# Appendix: Bond rigidity in the antipodal exchange sum

## Conventions and the rigid result

A homonuclear diatomic rotor has levels $J=0,1,2,\dots$ with degeneracy $2J+1$. Write $X=J(J+1)$ and $\beta=1/(k_BT)$. For a rigid rotor the energies are $E_J=BX$, where $B$ is the rotational constant as an energy, $\theta=B/k_B$ and $t=\theta/T$. The sums $q_{\rm even}$ and $q_{\rm odd}$ run over even and odd $J$ at the rotational temperature $T$ and carry no nuclear-spin weights. Their sum is $q$, and their difference is

$$\Delta=q_{\rm even}-q_{\rm odd}=\sum_{J\ge0}(-1)^J(2J+1)\,e^{-tX}.$$

Inversion of the axis, $\mathbf n\to-\mathbf n$, multiplies a spherical harmonic of degree $J$ by $(-1)^J$. Hence $\Delta$ is a trace of the thermal density matrix with its two ends at antipodes:

$$\Delta=\int d\mathbf n\,\langle-\mathbf n|e^{-\beta H}|\mathbf n\rangle .$$

To evaluate the sum, use $X=(J+\tfrac12)^2-\tfrac14$. The summand is unchanged under $J\to-J-1$, so half the sum over all integers gives

$$\Delta=e^{t/4}\sum_{J=-\infty}^{\infty}(-1)^J\left(J+\tfrac12\right)e^{-t(J+1/2)^2}.$$

Poisson summation turns this into Fourier integrals at the wavenumbers $k=(2m+1)\pi$, with $m$ an integer. Each follows from

$$\int_{-\infty}^{\infty}x\,e^{-tx^2}\sin(kx)\,dx=\frac{k}{2t}\sqrt{\frac{\pi}{t}}\;e^{-k^2/(4t)} .$$

The terms $m$ and $-m-1$ are equal, and therefore

$$\Delta=\left(\frac{\pi}{t}\right)^{3/2}e^{t/4}\sum_{m\ge0}(-1)^m(2m+1)\,e^{-(2m+1)^2\pi^2/(4t)} .$$

The term $m=0$ is the leading result,

$$\Delta_0=\left(\frac{\pi T}{\theta}\right)^{3/2}\exp\left(\frac{\theta}{4T}\right)\exp\left(-\frac{\pi^2T}{4\theta}\right).$$

The last exponent is minus the Euclidean action, in units of $\hbar$, of a great-circle path of length $\pi$ from $\mathbf n$ to $-\mathbf n$. With moment of inertia $I=\hbar^2/(2B)$ and constant angular speed $\Omega=\pi/(\beta\hbar)$, that action is $\beta I\Omega^2/2=\pi^2/(4t)$.

## Where rigidity enters

The assumption examined here is that the bond length is fixed. It enters twice, once in each form of the derivation.

In the level sum, rigidity makes $E_J$ linear in $X$. Completing the square then leaves a Gaussian in $J+\tfrac12$, whose Fourier transform is known in closed form. In the path integral, rigidity keeps $I$ constant, so that the action of the half turn depends on its angular speed alone.

Now let the bond vibrate harmonically with angular frequency $\omega$ and reduced mass $\mu$, and keep the molecule in its vibrational ground state. The small parameter is

$$\varepsilon=\frac{B}{\hbar\omega}.$$

## The first correction to the levels

Let $x$ be the displacement from the potential minimum $r_e$, and let $B_e=\hbar^2/(2\mu r_e^2)$. The centrifugal energy is

$$\frac{\hbar^2X}{2\mu(r_e+x)^2}=B_eX\left(1-\frac{2x}{r_e}+\frac{3x^2}{r_e^2}-\cdots\right).$$

The mean of the quadratic term in the vibrational ground state is linear in $X$. It is absorbed in $B$, which from here on denotes the full coefficient of $X$ in that state. The effective bond length $r_0$ is defined by $B=\hbar^2/(2\mu r_0^2)$, and replacing $B_e$ by $B$ in the next step changes the result at higher order in $\varepsilon$.

The linear term couples the vibrational ground state to the first excited state. The squared matrix element of $x$ is $\hbar/(2\mu\omega)=r_e^2B_e/(\hbar\omega)$. Second-order perturbation theory gives the shift

$$-\frac{(2BX)^2}{\hbar\omega}\,\frac{B}{\hbar\omega}=-DX^2,\qquad D=\frac{4B^3}{(\hbar\omega)^2}.$$

The levels are thus $E_J=BX-DX^2$, to lowest order in $\varepsilon$ for the coefficient of $X^2$.

## The first correction to the exchange sum

Expand the Boltzmann factor to first order in $D$ at fixed $B$. Each factor $X$ in the sum equals $-\partial/\partial t$ acting on $e^{-tX}$, so

$$\delta\Delta=\beta D\sum_{J\ge0}(-1)^J(2J+1)X^2e^{-tX}=\beta D\,\frac{\partial^2\Delta}{\partial t^2}.$$

This replaces the failed Gaussian step by two derivatives of a known function. For the leading term,

$$\frac{\partial\ln\Delta_0}{\partial t}=\frac{\pi^2}{4t^2}-\frac{3}{2t}+\frac14 .$$

The square of this expression plus its derivative is $\Delta_0''/\Delta_0$. Call it $G(t)$:

$$G(t)=\frac{\pi^4}{16t^4}-\frac{5\pi^2}{4t^3}+\left(\frac{15}{4}+\frac{\pi^2}{8}\right)\frac1{t^2}-\frac{3}{4t}+\frac1{16}.$$

Since $\beta D=4\varepsilon^2t$, the corrected difference is

$$\Delta\simeq\Delta_0\left[1+4\varepsilon^2t\,G(t)\right].$$

The premises are first order in $D$, the vibrational ground state, and the $m=0$ term of the Poisson sum.

## The same correction as a change of path

The first term of $G$ can be found without the levels. Let the path in imaginary time run from $\mathbf r$ to $-\mathbf r$ along a half circle of constant radius $r$. The potential minimum is placed at $r_0$, so that the path with $r=r_0$ has the action $\pi^2/(4t)$ of the rigid rotor with the same $B$. The action in units of $\hbar$ is

$$A(r)=\frac{\beta\mu}{2}\left[r^2\Omega^2+\omega^2(r-r_0)^2\right].$$

Setting $dA/dr=0$ gives

$$r_*=\frac{r_0}{1+\Omega^2/\omega^2},\qquad A(r_*)=\frac{\pi^2}{4t}\,\frac{1}{1+\pi^2\varepsilon^2/t^2},$$

where $\Omega/\omega=\pi\varepsilon/t$ has been used. The constant radius also satisfies the radial equation of motion in imaginary time, so this path is stationary among paths of varying radius too.

The bond is shorter on the exchange path than at rest. In imaginary time the kinetic term adds to the potential, and a smaller radius lowers the cost of the half turn. The action falls by $\pi^4\varepsilon^2/(4t^3)$ to first order in $\varepsilon^2$. The factor $e^{-A}$ therefore grows by the relative amount

$$\frac{\pi^4\varepsilon^2}{4t^3}=4\varepsilon^2t\cdot\frac{\pi^4}{16t^4},$$

which is the first term of $G$ with its prefactor. The other terms of $G$ come from the second derivative of the exponent and from the prefactor $t^{-3/2}e^{t/4}$. They are of lower order in $1/t$.

## Size for a nitrogen jet

Take a model rotor with the atomic masses of $^{14}\mathrm N_2$, 14.003 amu each, in a supersonic jet with rotational temperatures from 5 to 10 K. The effective bond length is assumed to be 1.1 Å and the stretching wavenumber is assumed to be 2300 cm⁻¹. The numbers below belong to this model.

The model has $\theta=$ 2.86 K, $\varepsilon=$ 8.65 × 10⁻⁴ and $D/k_B=$ 8.57 × 10⁻⁶ K. The table lists the rigid difference $\Delta_0$, its ratio to the rigid sum $q$, the full relative correction $4\varepsilon^2tG$, and the part $\pi^4\varepsilon^2/(4t^3)$ due to the shortened path alone.

| $T$ (K) | $t$ | $\Delta_0$ | $\Delta_0/q$ (%) | Full correction | Path part alone |
|---|---|---|---|---|---|
| 5 | 0.573 | 0.199 | 9.39 | 8.36 × 10⁻⁶ | 9.71 × 10⁻⁵ |
| 7.5 | 0.382 | 0.0405 | 1.36 | 1.11 × 10⁻⁴ | 3.28 × 10⁻⁴ |
| 10 | 0.286 | 0.00706 | 0.183 | 3.76 × 10⁻⁴ | 7.77 × 10⁻⁴ |

At the three temperatures the full correction is positive and rises with $T$, while $\Delta_0$ itself falls. At 5 K the path part alone is 11.6 times the full correction, and at 10 K it is 2.07 times the full correction. The terms of lower order in $1/t$ are therefore needed for the size in this jet.

The full correction $4\varepsilon^2tG$ is compared with the path part $\pi^4\varepsilon^2/(4t^3)$ in the figure, over the jet's range of temperatures and on a logarithmic scale. The atomic mass, the bond length of 1.1 Å and the stretching wavenumber of 2300 cm⁻¹ are held fixed. The full correction lies below the path part throughout, and the ratio between them shrinks as $T$ rises.

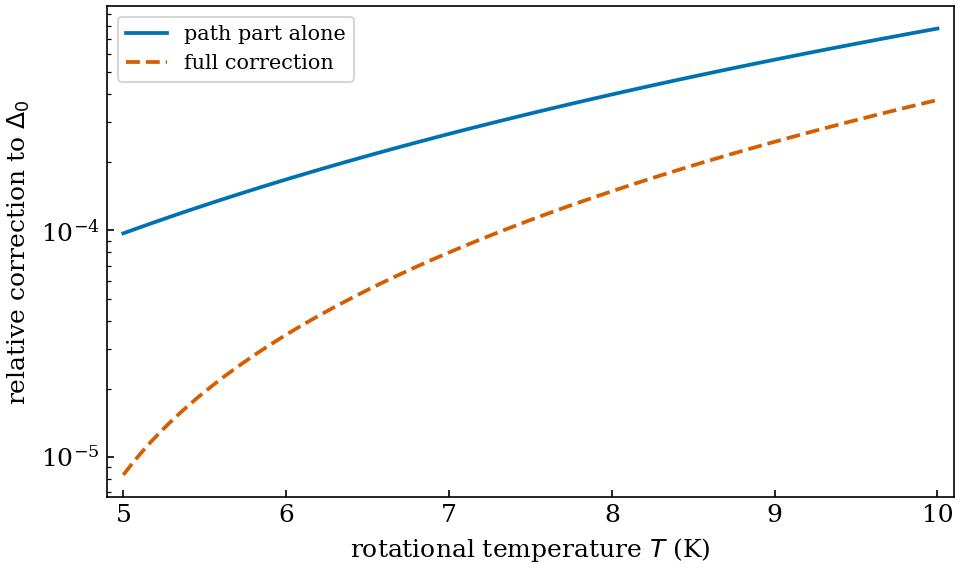

The cancellation among the terms has a zero. Let $P(t)=t^4G(t)$. Its derivative is

$$P'(t)=-\frac{5\pi^2}{4}+\left(\frac{15}{2}+\frac{\pi^2}{4}\right)t-\frac{9t^2}{4}+\frac{t^3}{4}.$$

For $0<t<1$ the first two terms add to less than $\tfrac{15}{2}-\pi^2<0$, and the last two add to a negative number. Thus $P$ decreases on this interval, from a positive value at $t=0$ to a negative value at $t=1$, and it has one zero there. The zero lies at $t=$ 0.647, which is $T=$ 4.42 K for the model. This is below the jet's range, so the correction keeps its positive sign throughout that range.

The discarded Poisson term is smaller still. Relative to $m=0$, the magnitude of the $m=1$ term is $3e^{-2\pi^2/t}$, or 3.2 × 10⁻¹⁵ at 5 K. This ratio decreases as $T$ rises.

## Consequence for the symmetry-number rule

By definition,

$$q_{\rm even}=\frac{q+\Delta}{2},\qquad q_{\rm odd}=\frac{q-\Delta}{2}.$$

The rule $q_{\rm even}=q_{\rm odd}=q/2$ drops $\Delta$. Here $q$ is the full sum over all $J$, not its high-temperature term $T/\theta$. For the rigid rotor $\Delta$ carries the factor $e^{-\pi^2/(4t)}$, which vanishes faster than any power of $t$ as $t\to0$. The rule thus holds to all orders in $\theta/T$. At a given temperature the departure of $q_{\rm even}$ or $q_{\rm odd}$ from $q/2$, relative to $q/2$, has magnitude $\Delta/q$, and the table shows this to be 9.39 % at 5 K and 0.183 % at 10 K.

A flexible bond also changes $q$, but the rule compares $q_{\rm even}$ with half the $q$ of the same flexible rotor. The departure is still $\Delta/2$, and its first correction at fixed $B$ is $2\varepsilon^2t\,G(t)\,\Delta_0$. The powers of $1/t$ in $G$ multiply the same exponential. At fixed $B$ the coefficient of $\varepsilon^2$ in $q_{\rm even}-q/2$ therefore also vanishes faster than any power of $t$ as $t\to0$.

With nuclear-spin weights $g_{\rm e}$ and $g_{\rm o}$ for even and odd $J$, the weighted sum is

$$g_{\rm e}q_{\rm even}+g_{\rm o}q_{\rm odd}=\frac{g_{\rm e}+g_{\rm o}}{2}\,q+\frac{g_{\rm e}-g_{\rm o}}{2}\,\Delta .$$

The exchange path contributes through the second term. In the model jet, the centrifugal term $-DX^2$ at fixed $B$ changes that term's factor $\Delta$ by the relative amounts 8.36 × 10⁻⁶ at 5 K and 3.76 × 10⁻⁴ at 10 K.